# Rayleigh-wave dispersion from a porous low-k film on silicon

## Problem

A Rayleigh wave runs along [100] on the (001) face of a silicon substrate that carries a porous low-k film. The film is modelled as a bonded, stress-free, isotropic, linear elastic layer much thinner than the wavelength. All media are lossless.

| Quantity | Value | Source |
|---|---|---|
| Si stiffness $C_{11}$ | 165.64 GPa | compiled value, Oses 2018 |
| Si stiffness $C_{12}$ | 63.94 GPa | compiled value, Oses 2018 |
| Si stiffness $C_{44}$ | 79.51 GPa | compiled value, Oses 2018 |
| substrate density $\rho_s$ | 2300 kg/m³ | assumed |
| film density $\rho$ | 1200 kg/m³ | assumed |
| film Young's modulus $E$ | 6 GPa | assumed |
| film Poisson ratio $\nu$ | 0.25 | assumed |
| film thickness $h$ | 500 nm | given |
| frequency $f$ | 100 MHz | given |

(a) Find the Rayleigh velocity $V$ of the bare substrate.

(b) Derive the first-order velocity change caused by the film and evaluate it.

(c) A second film has the same $h$, $\rho$ and $\nu$. In a made-up reading at the same frequency it lowers the velocity by 42.5 m/s. Find its Young's modulus, and the factor by which a small relative error in $\rho$ is magnified in it.

## Solution

**Conventions.** The substrate fills $z>0$ and the film $-h<z<0$. Fields vary as $e^{i(kx-\omega t)}$, with $V=\omega/k$. Velocities $v_x$ and $v_n$ are complex peak amplitudes at the bare surface, along $x$ and along the normal. $P$ is the time-averaged wave power per unit width.

### 1. The perturbation formula

Let $\mathcal U$ and $\omega^2\mathcal K$ be the mean strain and kinetic energies per unit surface area. At fixed $k$, the quotient $\omega^2=\mathcal U/\mathcal K$ is stationary at the true mode. The change of mode shape therefore drops out at first order in $h$, and

$$\frac{2\,\delta\omega}{\omega}=\frac{\delta\mathcal U}{\mathcal U}-\frac{\delta\mathcal K}{\mathcal K}.$$

The bare mode has $\mathcal U=\omega^2\mathcal K=\mathcal W/2$, where $\mathcal W$ is its total mean energy per area. The bare half-space has no length scale, so $\omega=Vk$ along this direction; energy travels along $x$ at $\partial\omega/\partial k=V$, and $P=V\mathcal W$. Hence

$$\frac{\delta V}{V}=\frac{\delta\omega}{\omega}=\frac{V}{P}\left(\delta\mathcal U-\omega^2\delta\mathcal K\right).$$

To leading order the film moves with the surface, which gives

$$\omega^2\delta\mathcal K=\tfrac14\rho h\left(|v_n|^2+|v_x|^2\right).$$

Its free upper face makes $\sigma_{zz}$ and $\sigma_{xz}$ vanish at this order. The condition $\varepsilon_{yy}=0$ gives $\sigma_{yy}=\nu\sigma_{xx}$, so $\sigma_{xx}=E'\varepsilon_{xx}$ with $E'=E/(1-\nu^2)$. Since $|\varepsilon_{xx}|=|v_x|/V$,

$$\delta\mathcal U=\frac{hE'}{4V^2}|v_x|^2 .$$

The result is

$$\boxed{\frac{\delta V}{V}=-\frac{Vh}{4P}\left\{\rho|v_n|^2+\left[\rho-\frac{E}{(1-\nu^2)V^2}\right]|v_x|^2\right\}}$$

At fixed $\omega$ instead of fixed $k$, the shift in $k$ alters this expression at second order in $h$ only, so it also serves at the given frequency.

### 2. The bare Rayleigh wave

Write $u_x=U(\zeta)$ and $u_z=iW(\zeta)$ with $\zeta=kz$, omitting the common phase factor. With $X=\rho_sV^2$ and $s=C_{12}+C_{44}$, the equations of motion are

$$C_{44}U''=(C_{11}-X)U+sW',\qquad C_{11}W''=(C_{44}-X)W-sU'.$$

Solutions $e^{-q\zeta}$ have two decaying exponents. Their product $g=q_1q_2$ and sum $p=q_1+q_2$ obey

$$g^2=\frac{(C_{11}-X)(C_{44}-X)}{C_{11}C_{44}},$$

$$p^2=\frac{C_{11}(C_{11}-X)+C_{44}(C_{44}-X)-s^2}{C_{11}C_{44}}+2g .$$

Both $U$ and $W$ satisfy $y''+py'+gy=0$. Normalise to $U(0)=1$ and set $W(0)=r$. Zero shear and normal traction require

$$U'(0)=r,\qquad W'(0)=-C_{12}/C_{11}.$$

Inserting these into the equations of motion at $\zeta=0$ gives

$$C_{44}(pr+g)=\frac{sC_{12}}{C_{11}}-(C_{11}-X),\qquad r=\frac{pC_{12}}{C_{11}g-C_{12}-X}.$$

Eliminating $r$ and inserting $p^2$ and $g^2$ leaves

$$\left[g+\frac{C_{44}-X}{C_{11}}\right]\left[C_{11}(C_{11}-X)-C_{12}^2-\frac{XC_{11}C_{44}\,g}{C_{44}-X}\right]=0 .$$

The first bracket is positive for $0<X<C_{44}$, so the second vanishes:

$$(C_{44}-X)\left[C_{11}(C_{11}-X)-C_{12}^2\right]=X\sqrt{C_{11}C_{44}(C_{11}-X)(C_{44}-X)} .$$

**(a)** The root is $X=$ 56.30 GPa, so

$V=\sqrt{X/\rho_s}=$ **4948 m/s**.

The mode constants are $g=$ 0.4390, $p=$ 0.9115 and $r=$ −1.226. Thus $|v_n|^2/|v_x|^2=r^2=$ 1.504.

### 3. Power of the wave

Multiplying $y''+py'+gy=0$ by $y$ and by $y'$, then integrating each product over $\zeta$, gives

$$\int_0^\infty y^2\,d\zeta=\frac{[p\,y(0)+y'(0)]^2+g\,y(0)^2}{2pg}.$$

Applied to $U$ and $W$, this yields

$$J=\int_0^\infty(U^2+W^2)\,d\zeta=\frac{(p+r)^2+g+(pr-C_{12}/C_{11})^2+gr^2}{2pg}.$$

Its value is $J=$ 4.323. The total mean energy is twice the kinetic part, so

$$P=V\mathcal W=\frac{\rho_sVJ}{2k}|v_x|^2 .$$

With $k=2\pi f/V=$ 1.27 × 10⁵ m⁻¹,

$P/|v_x|^2=$ 194 kg/(m s).

The expansion parameter is $kh=$ 0.0635, below one tenth.

### 4. Velocity change

Substituting $P$ into the boxed formula gives

$$\frac{\delta V}{V}=-\frac{kh}{2\rho_sJ}B,\qquad B=\rho(1+r^2)-\frac{E'}{V^2}.$$

**(b)** The film terms are:

- $E'=$ 6.40 GPa
- $\rho(1+r^2)=$ 3004 kg/m³
- $E'/V^2=$ 261.5 kg/m³
- $B=$ 2743 kg/m³

Therefore $\delta V/V=$ −0.876 %, or

$\delta V=$ **−43.3 m/s**.

Mass loading outweighs film stiffness here, so the velocity falls. As $k=\omega/V$ at leading order, the fall is proportional to frequency.

### 5. Modulus from the reading

**(c)** Let $\Delta$ be the measured fall in velocity. Solving for the modulus gives

$$B_2=\frac{2\rho_sJ}{kh}\frac{\Delta}{V},\qquad E_2=(1-\nu^2)V^2\left[\rho(1+r^2)-B_2\right].$$

The reading gives $B_2=$ 2690 kg/m³ and

$E_2=$ **7.21 GPa**.

With the reading, $h$, $\nu$ and the substrate constants fixed, $B_2$ does not change with $\rho$. Differentiation gives

$$\frac{dE_2}{E_2}=\frac{(1-\nu^2)\rho V^2(1+r^2)}{E_2}\,\frac{d\rho}{\rho}.$$

The magnification factor is **9.56**. In this model, a 1 % overestimate of the film density raises the inferred modulus by 9.56 %.

The plot below shows $\delta V$ against the film's Young's modulus for the assumed density and for one slightly lower and one slightly higher density, with $h=$ 500 nm, $\nu=$ 0.25, $f=$ 100 MHz and the substrate constants held fixed. The lines rise only gently with $E$, so a small change of density moves their crossing with the reading to a very different modulus.

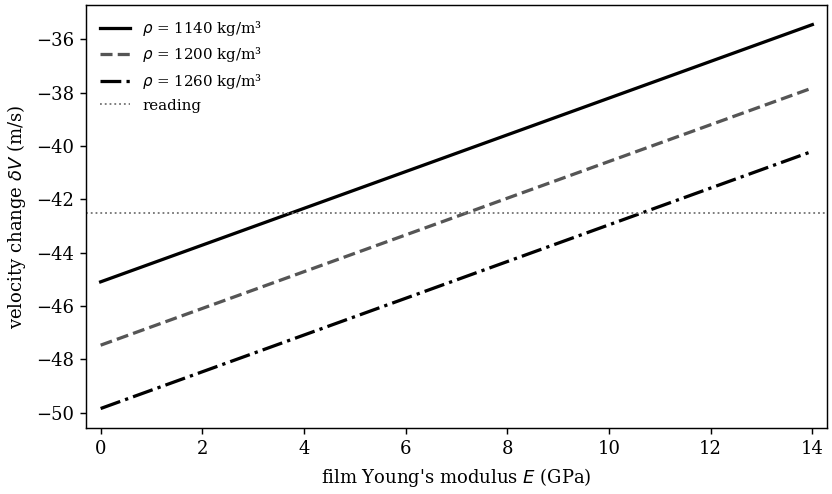

